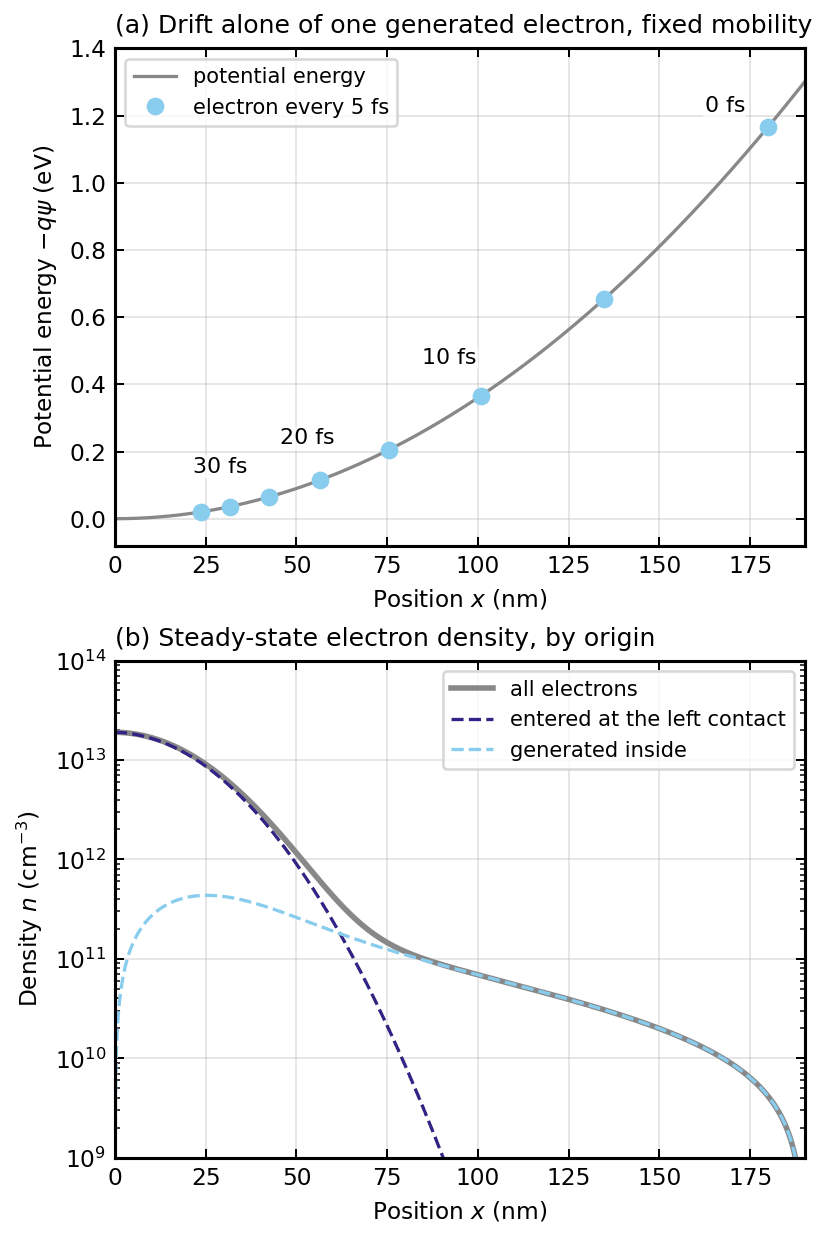

**1. Follow the electron in panel (a) from 0 to 10 fs, then from 10 to 20 fs. What stays the same as its steps shorten?**

The factor by which its distance from the left contact shrinks. The potential energy is a parabola, so its slope, and with it the drift velocity, is proportional to $x$. The position therefore decays exponentially. If $f$ is the factor you read for 10 fs, the time constant is $t_0 = 10\ \text{fs}/\ln(1/f)$, about 17 fs.

This clock belongs to the model. Its fixed, GaAs-like mobility starts the electron at about $10^7$ m/s, roughly a hundred times the drift speed real GaAs sustains in strong fields.

**2. Can panel (b), which contains no time axis, confirm that clock?**

Yes, at the midpoint, $x = L/2 = 95$ nm. Electrons are generated uniformly at $G = 4.2\times10^{24}\ \text{cm}^{-3}\,\text{s}^{-1}$. With a lifetime of 420 fs, few recombine on the way, so the flux passing the midpoint is about $GL/2$. Their drift speed there is $(L/2)/t_0$. Dividing flux by speed leaves $n \approx Gt_0$.

Read the light blue curve at 95 nm and divide by $G$: you get nearly 19 fs. The small excess is mostly diffusion, which pushes against the drift here and makes the electrons linger.

**3. Drift alone would never bring our electron to $x = 0$. What completes the trip, when the grey curve in (b) shows electrons crowding at that contact?**

Diffusion, governed by the light blue curve. Left of its maximum, the density of generated electrons falls towards the contact, so their net diffusion is leftward and carries them out.

The grey crowd does not push them back. In this model the potential is prescribed and electrons do not repel one another, so each population diffuses down its own gradient. Between the light blue maximum and the contact, the two populations therefore diffuse in opposite directions: the generated electrons leftward, those that entered at the contact rightward.

Timing: the run behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
